Layer-peeling synthesis of a Mach-Zehnder lattice filter

Premises and conventions

A lattice filter has two single-mode waveguides, called upper and lower, which meet in N+1 directional couplers numbered k = 0, 1, …, N from input to output. Between successive couplers the upper arm is longer than the lower one by the same length ΔL. Light enters the upper waveguide with unit amplitude. The waveguides are lossless and free of reflections, and each coupler has the same matrix at all frequencies considered.

Fields vary as exp(iωt), so a wave that travels a distance x in the forward direction acquires the factor exp(−iβx), where β is the propagation constant. The differential delay gives the upper arm the factor

w = exp(−iφ), φ = βΔL.

An additional phase shifter in the upper arm, after coupler k, gives the constant factor exp(−iψₖ). Factors common to both arms are dropped, since they change neither output power.

Matrices are written row by row. With a real coupling constant κ, the amplitudes a and b in a coupler of two identical guides obey da/dx = −iκb and db/dx = −iκa. Over a length ℓ this gives

C(θ) = [[cos θ, −i sin θ], [−i sin θ, cos θ]], θ = κℓ.

The fraction of power that crosses is sin²θ. Angles are taken in the interval 0 ≤ θ ≤ π/2.

The problem is inverse: the wavelength response is prescribed, and all θₖ and ψₖ are sought.

From the lattice to a pair of polynomials

The imaginary units in C(θ) can be moved into the definition of the lower amplitude. Let J = diag(1, i). Direct multiplication gives

J C(θ) J⁻¹ = R(θ) = [[cos θ, −sin θ], [sin θ, cos θ]].

The matrices of the arms,

D = diag(w, 1) and Fₖ = diag(exp(−iψₖ), 1),

are diagonal and commute with J. The input vector (1, 0) is unchanged by J. If A and B are the physical output amplitudes, the pair P = A, Q = iB is therefore produced by the same lattice with real rotations in place of the couplers. Powers are unaffected, because |Q| = |B|.

Let Vₖ = (Pₖ, Qₖ) be the column of amplitudes after coupler k and its phase shifter. Allowing a common phase χ, the lattice is the recursion

V₀ = exp(iχ) F₀ R(θ₀) (1, 0),
Vₖ = Fₖ R(θₖ) D Vₖ₋₁, k = 1, …, N. (1)

The phase ψ_N sits behind the last coupler, in the output guide.

V₀ is constant, and each D raises the degree in w by at most one. So Pₖ and Qₖ are polynomials in w of degree at most k:

Pₖ(w) = Σ pₖ[m] wᵐ, Qₖ(w) = Σ qₖ[m] wᵐ, m = 0, …, k.

For real φ we have |w| = 1, and every matrix in (1) is unitary. Hence

|Pₖ|² + |Qₖ|² = 1 on |w| = 1. (2)

Synthesis reverses this construction. It starts from two polynomials P_N and Q_N of degree at most N that satisfy (2), and it must find the lattice that generates them.

If P_N alone is prescribed, with |P_N| ≤ 1 on the circle, a partner exists. The function 1 − |P_N|² is a nonnegative trigonometric polynomial of degree at most N. By the Fejér–Riesz theorem, it equals |Q_N|² on the circle for some polynomial Q_N of degree at most N.

Orthogonality of the end coefficients

Take k ≥ 1 and insert the coefficient sums into (2). Since w* = 1/w on the circle,

Σₘ Σₙ (pₖ[m] pₖ[n]* + qₖ[m] qₖ[n]*) wᵐ⁻ⁿ = 1.

Both sides are finite Fourier series in φ, so their coefficients agree power by power. The power wᵏ requires m − n = k with both indices between 0 and k. This leaves the single term m = k, n = 0. The right side has no such power, and therefore

pₖ[k] pₖ[0]* + qₖ[k] qₖ[0]* = 0. (3)

Thus the vector of highest coefficients, h = (pₖ[k], qₖ[k]), is orthogonal to the vector of lowest coefficients, l = (pₖ[0], qₖ[0]).

One peeling step

To remove coupler k, apply the inverse of its phase and rotation to Vₖ. Write c = cos θₖ and s = sin θₖ. The result has the components

X = c exp(iψₖ) Pₖ + s Qₖ,
Y = −s exp(iψₖ) Pₖ + c Qₖ. (4)

According to (1), these must equal wPₖ₋₁ and Qₖ₋₁. There are two requirements: X must have no constant term, so that a factor w can be divided out, and Y must have no term in wᵏ, so that its degree falls. In coefficients,

c exp(iψₖ) pₖ[0] + s qₖ[0] = 0, (5)
−s exp(iψₖ) pₖ[k] + c qₖ[k] = 0. (6)

If all four end coefficients are nonzero, the two requirements read

tan θₖ exp(−iψₖ) = −pₖ[0]/qₖ[0], (7)
tan θₖ exp(iψₖ) = qₖ[k]/pₖ[k]. (8)

The complex conjugate of (7) is tan θₖ exp(iψₖ) = −pₖ[0]*/qₖ[0]*. It agrees with (8) precisely when (3) holds. One angle and one phase therefore satisfy both complex requirements. The modulus of (7) fixes θₖ between 0 and π/2, and its argument fixes ψₖ modulo 2π:

tan θₖ = |pₖ[0]/qₖ[0]|, ψₖ = −arg(−pₖ[0]/qₖ[0]). (9)

Equation (7) also has a direct meaning. The constant coefficients collect the light that took the undelayed arm in every stage. That light reaches coupler k through its lower input alone, because the constant term of DVₖ₋₁ is (0, qₖ₋₁[0]). Its division between the two outputs reveals the coupler angle and the phase behind the coupler.

Vanishing coefficients do not obstruct the step.

(a) Suppose l ≠ 0, but one of its components is zero. If pₖ[0] = 0, choose θₖ = 0. If qₖ[0] = 0, choose θₖ = π/2. In both cases take ψₖ = 0. Then (5) holds. The unitary operation in (4) carries l to (0, y) with y ≠ 0, and it preserves the orthogonality of h and l. The second component of the transformed h must therefore vanish, which is (6).

(b) Suppose l = 0 and h ≠ 0. Requirement (5) is satisfied for any choice. Set cos θₖ = |pₖ[k]|/‖h‖ and sin θₖ = |qₖ[k]|/‖h‖. If both components of h are nonzero, choose ψₖ = arg(qₖ[k]/pₖ[k]); otherwise choose ψₖ = 0. Substitution verifies (6).

(c) If l = h = 0, both requirements hold for θₖ = ψₖ = 0.

(d) Suppose h = 0 and both components of l are nonzero. Then θₖ and ψₖ from (9) satisfy (5), and (6) holds because h = 0.

A peeling step thus exists for every pair that satisfies (2). Reading off the coefficients of (4) gives the reduced polynomials, for m = 0, …, k−1:

pₖ₋₁[m] = c exp(iψₖ) pₖ[m+1] + s qₖ[m+1],
qₖ₋₁[m] = −s exp(iψₖ) pₖ[m] + c qₖ[m]. (10)

The index shift in the first line is the removal of one delay. The rotation and phase are unitary, and |w| = 1, so |Pₖ₋₁|² + |Qₖ₋₁|² = |X|² + |Y|² = 1 on the circle. The reduced pair again satisfies (2), now with degree at most k−1, and the step can be repeated.

Termination and counting

After N steps two constants p and q remain, with |p|² + |q|² = 1. Comparison with V₀ in (1) gives

p = exp(iχ) exp(−iψ₀) cos θ₀, q = exp(iχ) sin θ₀. (11)

When both are nonzero,

tan θ₀ = |q/p|, χ = arg q, ψ₀ = arg q − arg p. (12)

If p = 0, take θ₀ = π/2, χ = arg q and ψ₀ = 0. If q = 0, take θ₀ = 0, χ = arg p and ψ₀ = 0.

The N peelings yield θ_N, …, θ₁ and ψ_N, …, ψ₁. The remaining constants yield θ₀, ψ₀ and χ. The common phase χ and the output phase ψ_N change neither output power and may be omitted from a power filter. What remains is N+1 couplers and N internal phases ψ₀, …, ψ_N₋₁.

If P_N and Q_N have real coefficients, the phases can be chosen as 0 or π throughout. The ratio in (7) is then real, as is the ratio used in case (b), and (10) keeps all later coefficients real. For k ≥ 1 and nonzero pₖ[0] and qₖ[0] of opposite sign, (9) gives ψₖ = 0.

A fourth-order Chebyshev target

For N = 4, prescribe the transmission from the upper input to the upper output as

|P₄|² = [T₄(x₀ cos(φ/2))/τ]², τ = T₄(x₀), x₀ > 1, (13)

with the Chebyshev polynomial T₄(x) = 8x⁴ − 8x² + 1. At φ = 0 the transmission is one. Where |x₀ cos(φ/2)| ≤ 1, the inequality |T₄| ≤ 1 bounds it by 1/τ². A stopband suppression of S decibels therefore requires

τ = 10^(S/20), x₀ = cosh[(1/4) arcosh τ]. (14)

Since |T₄| increases with |x| for |x| > 1, its largest value on the interval from −x₀ to x₀ is τ. Hence |P₄| ≤ 1, as synthesis requires.

Put u₀ = x₀² and u = x₀² cos²(φ/2). On the circle u = u₀(1+w)²/(4w). Multiplying T₄ by w², a factor of unit modulus, turns it into a polynomial:

P₄(w) = [(u₀²/2)(1+w)⁴ − 2u₀w(1+w)² + w²]/τ. (15)

Its coefficients are

p₄[0] = p₄[4] = u₀²/(2τ),
p₄[1] = p₄[3] = 2u₀(u₀−1)/τ,
p₄[2] = (3u₀−1)(u₀−1)/τ.

For the partner, factor τ² − T₄² = (τ − T₄)(τ + T₄). With T₄ = 8u² − 8u + 1 and τ = 8u₀² − 8u₀ + 1,

τ − T₄ = 8(u₀−u)(u₀+u−1),
τ + T₄ = 8[(u−1/2)² + u₀(u₀−1)]. (16)

The zeros in u are u₀, 1−u₀ and the pair 1/2 ± i√(u₀(u₀−1)). For a zero uⱼ, the relation between u and w gives

u − uⱼ = (u₀/4)(w + 1/w − 2yⱼ), yⱼ = 2uⱼ/u₀ − 1.

If r + 1/r = 2yⱼ, then

w + 1/w − 2yⱼ = −(w−r)(1/w−r)/r. (17)

The zero u₀ gives r = 1, and u₀ − u = (u₀/4)|w−1|² on the circle. The other values are

y₁ = 2/u₀ − 3,
y₂ = 1/u₀ − 1 + 2i√(1−1/u₀),

together with y₂*. As y₁ < −1 and y₂ is not real, none of the corresponding r lies on the unit circle. The two solutions for each y have product one. Choose r₁ and r₂ with modulus greater than one; r₁ is negative, and r₂* belongs to y₂*. Collecting the factors from (16) and (17),

1 − |P₄|² = [u₀⁴/(4τ²|r₁||r₂|²)] |(w−1)(w−r₁)(w−r₂)(w−r₂*)|².

A real partner is therefore

Q₄(w) = K(w−1)(w−r₁)(w² − 2 Re(r₂) w + |r₂|²),
K = u₀²/(2τ|r₂|√|r₁|). (18)

Its end coefficients are q₄[4] = K and q₄[0] = −K|r₁||r₂|². Their product is −u₀⁴/(4τ²), which cancels p₄[0]p₄[4], as (3) demands. By (9), the output coupler follows in closed form:

tan θ₄ = 1/(|r₂|√|r₁|), ψ₄ = 0. (19)

Replacing r₁ by 1/r₁, or the pair r₂, r₂* by its reciprocals, changes |Q₄| on the circle by a constant factor, which K can absorb. Such a choice gives another partner for the same power response.

Numerical illustration: a silicon filter at 1550 nm

The requested stopband suppression is 30 dB, and the passband centre is 1550 nm. The silicon waveguide is a model with assumed effective index n = 2.4, assumed group index n_g = 4.2 and assumed coupling constant κ = 50 mm⁻¹. The group index is taken as constant over one filter period.

The centre condition φ = 2πM, with integer M, gives ΔL = Mλ/n. For the chosen order M = 140, this is ΔL = 90.4 µm. Since dβ/dν = 2πn_g/c, with c here the speed of light, φ advances by 2π over the frequency period c/(n_gΔL) = 789 GHz.

Equation (14) gives τ = 31.6 and x₀ = 1.587. The selected zeros are r₁ = −4.17 and r₂ with real part −1.12 and modulus 3.55. From (15) and (18), the coefficients in ascending powers of w are

m | p₄[m] | q₄[m]
0 | 0.1004 | −0.7285
1 | 0.2421 | 0.4250
2 | 0.3151 | 0.2150
3 | 0.2421 | 0.07476
4 | 0.1004 | 0.01382

The first peeling uses tan θ₄ = −p₄[0]/q₄[0] = 0.1378. The highest coefficients give the same value, q₄[4]/p₄[4] = 0.1378. Applying (10) and repeating the step gives these end coefficients and angles:

k | pₖ[0] | qₖ[0] | pₖ[k] | qₖ[k] | tan θₖ
4 | 0.1004 | −0.7285 | 0.1004 | 0.01382 | 0.1378
3 | 0.2978 | −0.7354 | 0.1013 | 0.04103 | 0.4050
2 | 0.4621 | −0.7934 | 0.1093 | 0.06366 | 0.5825
1 | 0.3719 | −0.9182 | 0.1265 | 0.05122 | 0.4050

In each row pₖ[0] is positive and qₖ[0] negative, so ψ₄ = ψ₃ = ψ₂ = ψ₁ = 0. The remaining constants are p = 0.1365 and q = −0.9906. Their signs give χ = π and ψ₀ = π in (12). With ℓₖ = θₖ/κ, the complete design is

k | θₖ (rad) | crossed power sin²θₖ | ℓₖ (µm) | phase ψₖ after coupler
0 | 1.434 | 0.9814 | 28.7 | π
1 | 0.3848 | 0.1409 | 7.70 | 0
2 | 0.5274 | 0.2533 | 10.5 | 0
3 | 0.3848 | 0.1409 | 7.70 | 0
4 | 0.1369 | 0.01862 | 2.74 | 0

The phase ψ₀ = π can be supplied at the centre wavelength by lengthening the upper arm of the first stage by a further λ/(2n) = 323 nm. This piece equals ΔL/(2M). At a delay phase φ = 2πM + δ its phase is therefore π + δ/(2M), which departs from the constant π by at most 0.0112 rad over the central period |δ| ≤ π.

The angles can be checked at the passband centre. There w = 1, and the successive rotations add. The phase ψ₀ = π changes (cos θ₀, sin θ₀) into (cos(π−θ₀), sin(π−θ₀)). The lower output vanishes if

θ₀ = θ₁ + θ₂ + θ₃ + θ₄.

The sum on the right is 1.434 rad, equal to the tabulated θ₀.

The half-power points follow from T₄(x₀ cos(δ/2)) = τ/√2. The one nearest to the centre on the positive side is

δ_h = 2 arccos{cosh[(1/4) arcosh(τ/√2)]/x₀} = 0.717 rad.

The full half-power bandwidth is the frequency period times δ_h/π, or 180 GHz. The stopband begins at |δ| = 2 arccos(1/x₀) = 1.78 rad and extends to the edge of the central period at |δ| = π. With ψ₀ held at π, multiplication of the five coupler matrices and four delay matrices reproduces the Chebyshev power response (13).

The plot below shows the signed amplitude T₄(x₀ cos(δ/2))/τ, whose square is the transmission (13), over half a filter period for the design value S = 30 dB and two smaller suppressions, all with N = 4. Each curve crosses zero twice and swings between equal positive and negative limits in its stopband. A larger suppression S makes these ripples smaller but widens the passband and moves the stopband edge outwards.

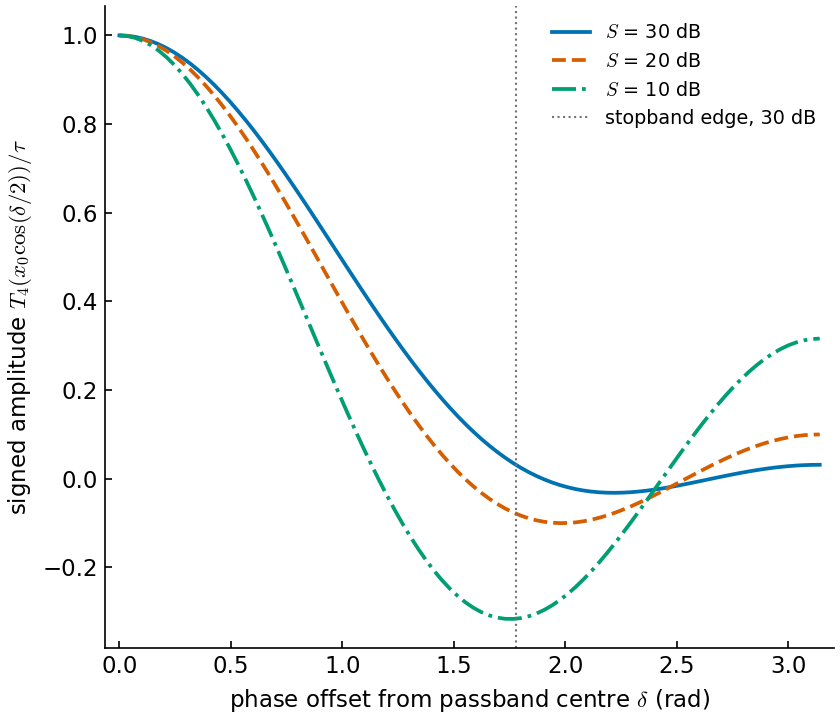

